# Constant-transconductance bias cell: solution key on limits and scaling

## Problem

Two n-channel transistors share a gate node. M1 is diode-connected, has unit width and has its source at ground. M2 has $K>1$ times that width, and its source sees a resistance $R$ to ground. A p-channel mirror makes the two branch currents equal.

The resistance is a capacitor $C$ clocked at $f=$ 10 MHz. For half a period it is connected to the source node of M2, and for the other half it is discharged to ground. Each connection has resistance $R_\mathrm{on}$.

Find the transconductance $g_m$ of M1, its dimensionless groups, its limits with leading corrections, and the crossovers. Evaluate a model cell at $T=$ 300 K with these assumed parameters:

| Parameter | Assumed value |
|---|---|
| width ratio $K$ | 4 |
| capacitor $C$ | 2 pF |
| switch resistance $R_\mathrm{on}$ | 5 kΩ |
| unit-device gain factor $\beta$ | 50 µA/V² |
| slope factor $n$ | 1.3 |
| p-mirror output coefficient $\lambda$ | 0.05 V⁻¹ |
| mirror voltage difference $\Delta V$ | 0.4 V |

**Premises.** Both n-devices are saturated, have zero output conductance, and have their bodies tied to their sources, so they share one threshold $V_T$. A hold capacitor, taken in the limit of infinite capacitance, keeps the source node of M2 at a constant voltage. Gate current is zero. The operating branch with nonzero current is selected. The mirror is ideal except in part (f).

## (a) The square-law result

Let $V_1$ and $V_2$ be the gate-source voltages minus $V_T$. The square law gives

$$I=\tfrac12\beta V_1^2=\tfrac12K\beta V_2^2 ,\qquad V_2=\frac{V_1}{\sqrt K}.$$

The gates are joined, so $V_T+V_1=V_T+V_2+IR$. The threshold cancels:

$$IR=aV_1,\qquad a\equiv1-\frac1{\sqrt K}.$$

Since $g_m=\mathrm dI/\mathrm dV_1=\beta V_1=2I/V_1$,

$$\boxed{g_m=\frac{2a}{R}=\frac2R\left(1-\frac1{\sqrt K}\right)}$$

Mobility enters through $\beta$, which has dropped out. The supply does not enter while the premises hold. The current does depend on $\beta$:

$$I=\frac{g_m^2}{2\beta}=\frac{2a^2}{\beta R^2}.$$

If the capacitor settles fully in each half period, it carries the charge $CV$ per cycle from a node at voltage $V$. The mean current is $fCV$, so $R=1/(fC)$ and $g_m=2afC$.

## (b) Dimensional analysis

Part (a) contains $g_m$, $f$, $C$, $\beta$ and the pure number $K$. The four dimensional quantities are built from three independent dimensions: current, voltage and time. They form one group, $g_m/(fC)$. Hence $g_m/(fC)$ is a function of $K$ alone. The gain factor cannot appear, because no voltage is left to cancel the unit of $\beta R$, which is V⁻¹.

Two further quantities enter below:

- the slope voltage $U=nk_BT/q$, with $q$ the elementary charge, which sets the exponential law at low current;
- the switch resistance $R_\mathrm{on}$.

Six quantities in three dimensions give three groups. With an ideal mirror,

$$\frac{g_m}{fC}=\Phi(K,\gamma,s),\qquad \gamma=\frac{2\beta U}{fC},\qquad s=4fR_\mathrm{on}C .$$

Part (a) is the limit $\gamma\to0$, $s\to0$. Raising $f$ lowers $\gamma$ and raises $s$, so the clock frequency has a crossover on each side.

## (c) Width ratio

**Small regime.** Put $K=1+\epsilon$. From $(1+\epsilon)^{-1/2}=1-\epsilon/2+3\epsilon^2/8-\dots$,

$$g_mR=\epsilon-\tfrac34\epsilon^2+O(\epsilon^3).$$

The transconductance vanishes linearly as the devices become equal.

**Large regime.** Here $g_mR=2-2/\sqrt K$. The limit is 2, and the correction decays as $K^{-1/2}$.

**Crossover.** The leading forms $K-1$ and $2$ meet at $K=3$, where the full expression gives $g_mR=$ 0.845. At $K=4$ the result is $g_m=1/R$.

## (d) Inversion level

To join the square law to the exponential law, take the following charge-based model for a device of relative width $w$:

$$I=2w\beta U^2(p^2+p),\qquad V_{GS}-V_T=U(2p+\ln p).$$

Here $p$ is a dimensionless charge. For large $p$ the model gives $I\to\frac12w\beta(V_{GS}-V_T)^2$. For small $p$ it gives $I\to2w\beta U^2e^{(V_{GS}-V_T)/U}$.

Let $p=x$ in M1 and $p=y$ in M2. Differentiation gives

$$g_m=2\beta U\,\frac{2x+1}{2+1/x}=2\beta Ux .$$

Equal currents require $x^2+x=K(y^2+y)$. The gate loop requires

$$U\left[2(x-y)+\ln\frac xy\right]=2\beta U^2R\,(x^2+x).$$

Define $G=g_mR$. With $R=1/(fC)$, the definition of $\gamma$ gives $G=\gamma x$. Dividing the loop equation by $U(1+x)$ yields

$$G=\frac{2(x-y)+\ln(x/y)}{1+x},\qquad y=-\tfrac12+\sqrt{\tfrac14+\frac{x^2+x}{K}} .$$

**Strong inversion, $x\to\infty$.** Here $y=(x+\frac12)/\sqrt K-\frac12+O(1/x)$. Therefore $2(x-y)=2ax+a+O(1/x)$ and $\ln(x/y)=\frac12\ln K+O(1/x)$. Division by $1+x$, followed by $x\simeq2a/\gamma$, gives

$$G\simeq2a+\frac{\ln K-2a}{2x}\simeq2a+\gamma\,\frac{\ln K-2a}{4a}.$$

**Weak inversion, $x\to0$.** Here $y=x/K+(x^2/K)(1-1/K)+O(x^3)$. Then $\ln(x/y)=\ln K-x(1-1/K)+O(x^2)$ and $2(x-y)=2x(1-1/K)+O(x^2)$. With $x\simeq\ln K/\gamma$,

$$G\simeq\ln K-x\left(\ln K-1+\frac1K\right)\simeq\ln K-\frac{\ln K}{\gamma}\left(\ln K-1+\frac1K\right).$$

Both limits are independent of $\beta$. Between them $\beta$ enters through $\gamma$. On the strong side the logarithmic sensitivity is, to leading order,

$$\frac{\partial\ln g_m}{\partial\ln\beta}\simeq\gamma\,\frac{\ln K-2a}{8a^2}.$$

**Which limit is higher.** The difference $\ln K-2a$ is zero at $K=1$ and has derivative $K^{-1}-K^{-3/2}>0$ for $K>1$. The weak limit is therefore the higher one. Near $K=1$ the difference is $(K-1)^2/4$, so the relative gap between the limits is $(K-1)/4$. For large $K$ the gap grows without bound, since $\ln K$ diverges while $2a$ tends to 2.

**Crossover.** Define it by $G=\frac12(\ln K+2a)$. For the assumed $K$ this occurs at $x_*=$ 0.563, or $\gamma_*=$ 2.12. With full settling, the corresponding frequency is

$$f_w=\frac{2\beta U}{\gamma_*C}.$$

## (e) Switch resistance

Let the source node be at $V$, and let $b=e^{-1/(2fR_\mathrm{on}C)}$ be the decay factor over one half period. In the periodic state the capacitor starts the charging phase at $v_0$ and ends it at $v_1$:

$$v_1=V-(V-v_0)b,\qquad v_0=bv_1 .$$

The solution is $v_1=V/(1+b)$ and $v_0=bV/(1+b)$. The charge carried per cycle is

$$C(v_1-v_0)=CV\,\frac{1-b}{1+b}=CV\tanh\frac1s .$$

The effective resistance is therefore

$$R_\mathrm{eff}=\frac1{fC}\coth\frac1s .$$

**Slow clock, $s\to0$.**

$$R_\mathrm{eff}\simeq\frac1{fC}\left(1+2e^{-2/s}\right).$$

The correction is exponentially small and has no power-law part.

**Fast clock, $s\to\infty$.** From $\coth u=1/u+u/3-\dots$ with $u=1/s$,

$$R_\mathrm{eff}\simeq4R_\mathrm{on}\left(1+\frac1{3s^2}\right).$$

The clock and the capacitor drop out of the limit. One factor of 2 comes from the two switch resistances in the charge path, and the other from each switch conducting half the time.

**Crossover.** The leading forms $1/(fC)$ and $4R_\mathrm{on}$ meet at $s=1$:

$$f_s=\frac1{4R_\mathrm{on}C}.$$

## (f) Mirror error and supply

Let the current of M2 be $(1+\delta)$ times the current $I$ of M1. Return to the square law with a given $R$. The gate loop becomes

$$(1+\delta)IR=V_1\left(1-\sqrt{\frac{1+\delta}{K}}\right),$$

and $g_m=2I/V_1$ gives

$$g_mR=\frac{2}{1+\delta}\left(1-\sqrt{\frac{1+\delta}K}\right).$$

**Small error.** Expansion of the logarithm gives

$$\frac{\Delta g_m}{g_m}\simeq-\delta\left[1+\frac1{2(\sqrt K-1)}\right].$$

For $K\to1$ the bracket grows as $1/(K-1)$. A small width ratio thus narrows the inversion gap of part (d) but amplifies mirror error.

**Large error.** The nonzero branch requires $1+\delta<K$. Near that edge, put $1+\delta=K(1-\eta)$; then $g_mR\simeq\eta/K$, which vanishes linearly. At the other end, $1+\delta\to0$, the leading form is $g_mR\simeq2/(1+\delta)$.

**Crossover.** The linear correction reaches unit size at

$$|\delta|=\frac{2(\sqrt K-1)}{2\sqrt K-1},$$

which tends to $K-1$ as $K\to1$.

**Supply dependence.** Model the p-mirror by $I_1=I_2(1+\lambda\Delta V)$, where $\Delta V$ is the source-drain voltage of its output device minus that of its diode device. Then $1+\delta=1/(1+\lambda\Delta V)$, so $\delta\simeq-\lambda\Delta V$. At fixed gate-source voltages $\Delta V$ rises one for one with the supply $V_{DD}$. To first order in $\lambda$,

$$\frac{\partial\ln g_m}{\partial V_{DD}}\simeq\lambda\left[1+\frac1{2(\sqrt K-1)}\right].$$

## (g) Scaling with clock frequency

For an ideal mirror and $f_w\ll f_s$, parts (d) and (e) combine into three ranges:

| Range | $g_m$ | $I$ |
|---|---|---|
| $f\ll f_w$ | $fC\ln K$ | $UfC\ln K$ |
| $f_w\ll f\ll f_s$ | $2afC$ | $2a^2f^2C^2/\beta$ |
| $f\gg f_s$ | $a/(2R_\mathrm{on})$ | $a^2/(8\beta R_\mathrm{on}^2)$ |

The first current follows from $I\simeq g_mU$ in weak inversion, and the other two from $I=g_m^2/(2\beta)$. The ratio of the crossovers is

$$\frac{f_w}{f_s}=\frac{8\beta UR_\mathrm{on}}{\gamma_*}.$$

It does not contain $C$. Changing the capacitor shifts both crossovers by the same factor, whereas lowering $\beta R_\mathrm{on}$ widens the square-law range.

## (h) Numbers for the model cell

**Ideal square-law values at 10 MHz**

- $R=1/(fC)=$ 50 kΩ
- $g_m=2afC=$ 20 µS
- $V_1=g_m/\beta=$ 0.400 V
- $I=$ 4 µA
- source voltage of M2, $IR=$ 0.200 V

**Groups and crossovers**

- $U=$ 33.6 mV, $\gamma=$ 0.168, $s=$ 0.400
- $f_w=$ 0.792 MHz and $f_s=$ 25 MHz

The clock lies between the two crossovers.

**Corrections taken one at a time**

- Inversion level: $G=$ 1.030 from the full charge model and 1.032 from the strong-side expansion, against $2a=$ 1. The leading sensitivity $\partial\ln g_m/\partial\ln\beta$ is 0.0325.
- Switch resistance: $R_\mathrm{eff}=$ 50.68 kΩ, which is 1.36 % above $1/(fC)$.
- Mirror: $\delta=$ −1.96 %. The full square-law formula changes $g_m$ by 3.00 %, and the linear formula by 2.94 %. The supply sensitivity is 7.50 % per volt.

**Inversion and switch resistance together.** Replace $R$ by $R_\mathrm{eff}$ in part (d), so that $2\beta UR_\mathrm{eff}\,x=G(x)$, and use $g_m=2\beta Ux$. With an ideal mirror:

| $f$ (MHz) | $2afC$ (µS) | $g_m$ (µS) | ratio $g_m/(2afC)$ |
|---|---|---|---|
| 0.100 | 0.200 | 0.268 | 1.34 |
| 1 | 2 | 2.34 | 1.17 |
| 10 | 20 | 20.3 | 1.02 |
| 100 | 200 | 49.6 | 0.248 |

The low-frequency limit of the ratio is $\ln K/(2a)=$ 1.39. At high frequency the switches cap the transconductance, and the square-law ceiling is $a/(2R_\mathrm{on})=$ 50 µS.

Replacing $R$ by $R_\mathrm{eff}$ in part (d) gives the combined ratio $g_m/(2afC)$, plotted against clock frequency together with the two corrections taken separately, for an ideal mirror and fixed $K=$ 4, $C=$ 2 pF, $R_\mathrm{on}=$ 5 kΩ, $\beta=$ 50 µA/V², $n=$ 1.3 and $T=$ 300 K. At low frequency the combined curve follows the inversion correction down from the weak-inversion limit $\ln K/(2a)$. Towards and beyond $f_s$ the switch resistance takes over and pulls the ratio well below 1.

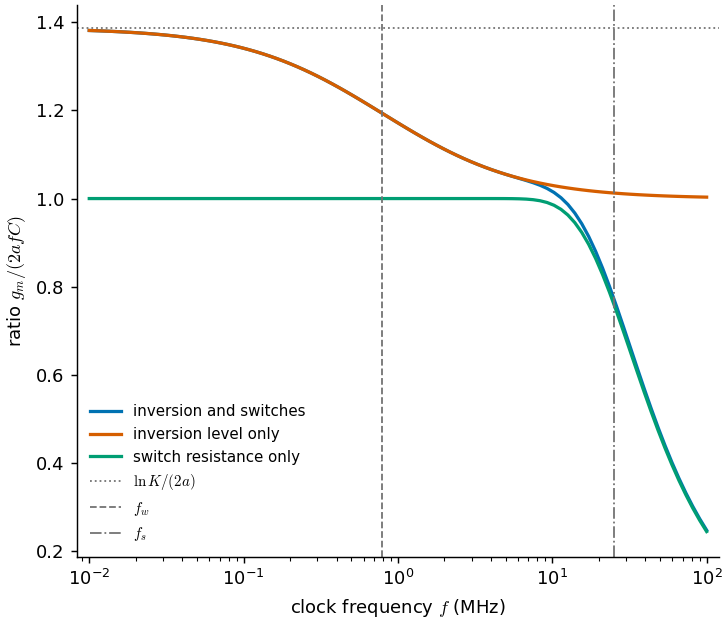

At 10 MHz the inversion correction raises $g_m$ and the switch correction lowers it. The first is the larger in this model cell, and the combined result is

$$g_m=\text{20.3}\ \text{µS}.$$